# Downstream composition drift from unequal depletion

A gas stream carries two group III compounds, A and B, over a growing alloy film. The film consumes both. If A and B diffuse at different rates, the stream loses them at different rates, and the film composition changes along the flow. This guide derives the law of that change. At each **Predict** prompt, write down an answer before reading on.

## 1. Premises and conventions

The coordinate $z$ runs downstream and $y$ runs upward. The channel occupies $0<y<H$, and its absorbing floor begins at $z=0$. The premises are:

1. The state is steady, and nothing varies across the width of the channel.
2. The gas moves in plug flow: its velocity is $U>0$ along $z$ at every height.
3. A and B are dilute in the carrier gas. Each obeys Fick's law with its own constant diffusivity, $D_A$ or $D_B$. Temperature and pressure are uniform, thermal diffusion is absent, and neither compound reacts in the gas.
4. Diffusion along $z$ is set to zero. Section 7 restores it.
5. The floor absorbs every arriving molecule, so $c_i=0$ at $y=0$. The roof is inert, so $\partial c_i/\partial y=0$ at $y=H$.
6. At $z=0$ the gas enters with uniform concentrations $c_{A0}$ and $c_{B0}$, both positive.
7. Each absorbed molecule delivers one group III atom to the film, and that atom stays there. Group V atoms are supplied in excess and do not compete for group III sites.

Let $J_i(z)$ be the flux of species $i$ into the floor, counted positive downward. By premise 7, the fraction $x$ of group III sites occupied by A is

$$x=\frac{J_A}{J_A+J_B},\qquad\text{so}\qquad \frac{x}{1-x}=\frac{J_A}{J_B}.$$

The logarithm of this ratio will be called $L(z)=\ln[x/(1-x)]$.

> **Predict.** Suppose $D_A>D_B$. Does the fraction of A in the film rise or fall far downstream?

The faster diffuser reaches the floor sooner, so the gas runs out of it sooner. This suggests that $x$ falls. The derivation must confirm the sign and supply the rate.

## 2. The transport equation

Take one species and drop its index. Its flux has the component $Uc$ along $z$ and $-D\,\partial c/\partial y$ along $y$. In steady state and without gas reactions, the divergence of the flux vanishes:

$$\frac{\partial}{\partial z}(Uc)+\frac{\partial}{\partial y}\left(-D\frac{\partial c}{\partial y}\right)=0.$$

Since $U$ and $D$ are constants,

$$U\frac{\partial c}{\partial z}=D\frac{\partial^2 c}{\partial y^2}.$$

This is a diffusion equation in which the transit time $z/U$ plays the role of time. The two species do not appear in each other's equations, so each can be solved separately.

## 3. The vertical modes

Try a product $c=Y(y)Z(z)$. Substituting it and dividing by $DYZ$ gives

$$\frac{U}{D}\frac{Z'}{Z}=\frac{Y''}{Y}.$$

The left side depends on $z$ and the right side on $y$, so both equal a constant, written $-\lambda$. The vertical problem is then

$$Y''=-\lambda Y,\qquad Y(0)=0,\qquad Y'(H)=0.$$

To find the sign of $\lambda$, multiply by $Y$ and integrate by parts. The boundary term $YY'$ vanishes at both ends, which leaves

$$\lambda\int_0^H Y^2\,dy=\int_0^H (Y')^2\,dy .$$

The right side is positive unless $Y$ is constant, and a constant $Y$ with $Y(0)=0$ is zero. Hence $\lambda>0$, and we may write $\lambda=q^2$ with $q>0$.

> **Predict.** Which part of a sine wave fits between the floor and the roof in the slowest mode: a half wave or a quarter wave?

The floor condition selects $Y=\sin qy$. The roof condition requires $\cos qH=0$, so

$$q_n=\frac{(2n+1)\pi}{2H},\qquad n=0,1,2,\ldots$$

The slowest mode has $q_0=\pi/(2H)$. It is a quarter wave, with its node on the floor and its crest at the roof. A half wave would need a second absorbing wall.

The equation for $Z$ is $Z'=-(Dq_n^2/U)Z$, whose solution is $Z=\exp(-Dq_n^2z/U)$.

## 4. Fitting the inlet

The vertical problem is a regular Sturm–Liouville problem, so its modes form a complete orthogonal set on $0<y<H$. The concentration is therefore

$$c(y,z)=\sum_{n=0}^{\infty}a_n\sin(q_ny)\,e^{-Dq_n^2z/U}.$$

The norm of each mode is

$$\int_0^H\sin^2(q_ny)\,dy=\frac H2-\frac{\sin 2q_nH}{4q_n}=\frac H2,$$

because $2q_nH$ is a multiple of $\pi$. Projecting the uniform inlet value $c_0$ onto mode $n$ gives

$$a_n=\frac2H\int_0^Hc_0\sin(q_ny)\,dy=\frac{2c_0}{Hq_n}\left[1-\cos q_nH\right]=\frac{2c_0}{Hq_n}.$$

## 5. The flux into the floor

The downward flux is $J=D\,\partial c/\partial y$ at $y=0$. For $z>0$ the exponentials make the differentiated series converge uniformly in $y$, so it may be differentiated term by term. Each derivative brings down a factor $q_n$.

> **Predict.** What happens to the factor $1/q_n$ in $a_n$?

It cancels, and every mode enters the flux with the same weight:

$$J(z)=\frac{2Dc_0}{H}\sum_{n=0}^{\infty}e^{-(2n+1)^2\kappa z},\qquad \kappa=\frac{\pi^2D}{4UH^2}.$$

The constant $\kappa$ is the decay rate of the slowest mode per unit length. Define

$$S(\tau)=\sum_{n=0}^{\infty}e^{-(2n+1)^2\tau},\qquad\text{so that}\qquad J=\frac{2Dc_0}{H}S(\kappa z).$$

**Check by conservation.** An infinitely long floor must collect everything that enters. Since all terms are positive, sum and integral may be exchanged:

$$\int_0^\infty J\,dz=\frac{2Dc_0}{H\kappa}\sum_{n=0}^\infty\frac1{(2n+1)^2}=\frac{2Dc_0}{H}\cdot\frac{4UH^2}{\pi^2D}\cdot\frac{\pi^2}{8}=UHc_0.$$

This is the amount entering per unit width and time, as required.

## 6. The composition law

Now restore the indices, with $\kappa_i=\pi^2D_i/(4UH^2)$. The common factor $2/H$ cancels from the flux ratio:

$$\frac{x}{1-x}=\frac{D_Ac_{A0}}{D_Bc_{B0}}\,\frac{S(\kappa_Az)}{S(\kappa_Bz)}.$$

To isolate the slowest mode, factor it out of $S$. Since $(2n+1)^2-1=4n(n+1)$,

$$S(\tau)=e^{-\tau}[1+\varepsilon(\tau)],\qquad \varepsilon(\tau)=\sum_{n=1}^{\infty}e^{-4n(n+1)\tau}.$$

Taking the logarithm gives

$$L(z)=\ln\frac{D_Ac_{A0}}{D_Bc_{B0}}-(\kappa_A-\kappa_B)z+\delta(z),$$

$$\delta(z)=\ln\frac{1+\varepsilon(\kappa_Az)}{1+\varepsilon(\kappa_Bz)}.$$

### How far is "beyond the entrance"?

For $n\ge1$ we have $n(n+1)\ge2n$. The sum is therefore bounded by a geometric series:

$$0<\varepsilon(\tau)\le\sum_{n=1}^{\infty}e^{-8n\tau}=\frac1{e^{8\tau}-1}.$$

Let $\kappa_{\min}$ be the smaller of the two decay rates. Because $\varepsilon$ decreases with $\tau$, both logarithms in $\delta$ lie between 0 and $\ln[1+\varepsilon(\kappa_{\min}z)]$. Their difference cannot exceed that range, and $\ln(1+\varepsilon)\le\varepsilon$, so

$$|\delta(z)|\le\frac1{e^{8\kappa_{\min}z}-1}.$$

A tolerance $\eta$ on $L$ is therefore met for all

$$z\ge z_\eta=\frac{1}{8\kappa_{\min}}\ln\left(1+\frac1\eta\right)=\frac{UH^2}{2\pi^2D_{\min}}\ln\left(1+\frac1\eta\right),$$

where $D_{\min}$ is the smaller diffusivity.

The slope needs its own argument, since a small function can have a large derivative. Differentiating $\ln(1+\varepsilon)$ produces the sum

$$\sum_{n\ge1}4n(n+1)e^{-4n(n+1)\tau},$$

divided by $1+\varepsilon>1$. For $\tau\ge1$, the inequality $4n(n+1)\ge8$ shows that this sum is at most $e^{-8(\tau-1)}$ times its value at $\tau=1$, which is finite. Hence $\delta'(z)\to0$, and

$$\boxed{\;\frac{d}{dz}\ln\frac{x}{1-x}\;\longrightarrow\;-\frac{\pi^2(D_A-D_B)}{4UH^2}\;}$$

If $D_A>D_B$, the slope is negative and $x$ falls downstream, as predicted. If $D_A=D_B$, the two functions $S$ cancel at every $z$, and the composition does not drift at all.

### The intercept

> **Predict.** Extend the straight line back to $z=0$. Does it meet the feed ratio $c_{A0}/c_{B0}$?

It meets $(D_A/D_B)(c_{A0}/c_{B0})$. The actual flux ratio near $z=0$ is different again. As $\tau\to0$, the points $u_n=(2n+1)\sqrt\tau$ have spacing $2\sqrt\tau$, so $2\sqrt\tau\,S(\tau)$ is a midpoint sum for a Gaussian integral:

$$2\sqrt\tau\,S(\tau)\to\int_0^\infty e^{-u^2}du=\frac{\sqrt\pi}{2},\qquad S(\tau)\simeq\frac14\sqrt{\frac\pi\tau}.$$

Since $\kappa_i$ is proportional to $D_i$, the entrance ratio becomes

$$\frac{x}{1-x}\to\sqrt{\frac{D_A}{D_B}}\,\frac{c_{A0}}{c_{B0}}\qquad(z\to0^+).$$

The entrance thus favours the faster diffuser by the square root of the diffusivity ratio. The intercept of the downstream line contains the full ratio.

### From the logarithm to the composition

Inverting the definition of $L$ gives $x=1/(1+e^{-L})$. Differentiation then yields

$$\frac{dx}{dz}=x(1-x)\frac{dL}{dz}.$$

For a given slope of $L$, the composition changes fastest at $x=1/2$, where $x(1-x)$ has its maximum of $1/4$.

## 7. Restoring diffusion along the stream

Replace premise 4 by diffusion along both axes. The balance becomes

$$U\frac{\partial c}{\partial z}=D\left(\frac{\partial^2c}{\partial y^2}+\frac{\partial^2c}{\partial z^2}\right).$$

> **Predict.** Do the vertical modes change?

The wall conditions are the same, so the modes $\sin q_ny$ are the same. Inserting $\sin(qy)\,e^{-kz}$ gives

$$Dk^2+Uk-Dq^2=0.$$

One root is negative and describes growth downstream, which a bounded concentration excludes. The positive root is

$$k=\frac{-U+\sqrt{U^2+4D^2q^2}}{2D}=\frac{2Dq^2}{U+\sqrt{U^2+4D^2q^2}}.$$

The second form shows that $k<Dq^2/U$, so diffusion along the stream slows the decay of each mode. Dividing its numerator and denominator by $q^2$ shows that $k$ increases with $q$, so the quarter wave still decays most slowly. Its amplitude is positive for any nonnegative, nonzero concentration profile, because $\sin(\pi y/2H)>0$ inside the channel. The far slope of $L$ is then $-(k_A-k_B)$, with both roots taken at $q=\pi/(2H)$. When $Dq/U\to0$ for both species, $k\to Dq^2/U$ and the boxed slope returns.

## 8. What pressure does

> **Predict.** Lower pressure speeds up diffusion. At fixed temperature and fixed molar flow of carrier gas, does it also steepen the drift?

For a dilute species in an ideal gas, Chapman–Enskog theory makes $b_i=pD_i$ a function of temperature alone. Let $\dot n$ be the molar flow of gas per unit channel width. The ideal gas law gives

$$\dot n=\frac{pUH}{RT},\qquad U=\frac{\dot nRT}{pH}.$$

Substituting $D_i=b_i/p$ and this $U$ into the boxed result gives

$$-\frac{\pi^2(D_A-D_B)}{4UH^2}=-\frac{\pi^2(b_A-b_B)}{4\dot nRTH}.$$

The pressure has cancelled. Lower pressure raises the diffusivities and the gas speed by the same factor. At fixed speed $U$, by contrast, the slope is proportional to $1/p$.

## 9. Numerical illustration: InGaP in hydrogen

Consider a model channel for growing $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{P}$ in H₂ at 50 mbar. Species A carries indium and species B carries gallium. The following parameters are assumed for the model:

| Quantity | Assumed value |
|---|---|
| uniform gas temperature $T$ | 900 K |
| indium carrier diffusivity $D_A$ at this pressure | 36 cm²/s |
| gallium carrier diffusivity $D_B$ at this pressure | 40 cm²/s |
| gas speed $U$ | 2 m/s |
| channel height $H$ | 2 cm |
| feed ratio $c_{A0}/c_{B0}$ | 1 |

The film is examined between $z_1=$ 10 cm and $z_2=$ 15 cm.

> **Predict.** Here the indium carrier is the slower diffuser. Which way does $x$ drift?

**Decay rates.** The formula for $\kappa$ gives $\kappa_A=$ 0.111 cm⁻¹ and $\kappa_B=$ 0.123 cm⁻¹. Gallium is depleted faster, so the indium fraction rises.

**Entrance.** For a tolerance $\eta=$ 0.01 on $L$, the bound gives $z_\eta=$ 5.20 cm, which lies upstream of $z_1$. At $z_1$ itself, $|\delta|$ is at most 1.4 × 10⁻⁴.

**Slope.** The boxed result gives

$dL/dz=$ 0.0123 cm⁻¹.

**Composition.** The straight line, including its intercept $\ln(D_Ac_{A0}/D_Bc_{B0})$, gives $x(z_1)=$ 0.5045 and $x(z_2)=$ 0.5199. The indium fraction therefore rises by 0.0154 over the examined length.

Where does the straight line become a good substitute for the full series? The plot compares the two for $L(z)$ without diffusion along the stream, at $D_A=$ 36 cm²/s, $D_B=$ 40 cm²/s, $U=$ 2 m/s, $H=$ 2 cm and a feed ratio of 1. The full curve leaves the entrance limit, which lies above the intercept of the line, and approaches the line downstream; from $z_\eta$ onward they differ by no more than the tolerance of 0.01.

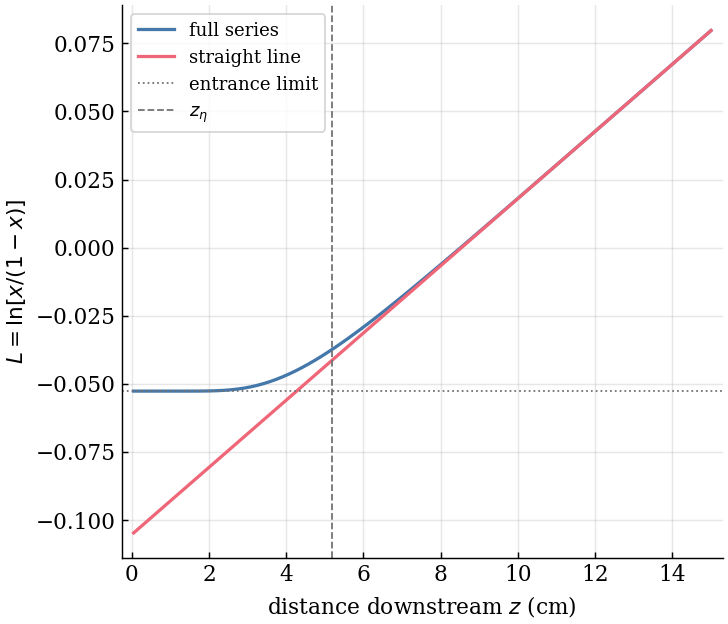

**Growth rate.** The total group III flux is proportional to $D_Ac_{A0}e^{-\kappa_Az}+D_Bc_{B0}e^{-\kappa_Bz}$ in the slowest mode. Its value at $z_2$ is 0.557 times its value at $z_1$. The composition drift is thus the small difference between two strong depletions.

**Diffusion along the stream.** The roots of Section 7 give a far slope of 0.0116 cm⁻¹, which is 6.2 % smaller than the boxed value.

**Pressure.** The carrier flow is $\dot n=$ 0.0267 mol/(m s). If this flow and the temperature are held fixed while the pressure changes, the boxed slope of 0.0123 cm⁻¹ remains the same.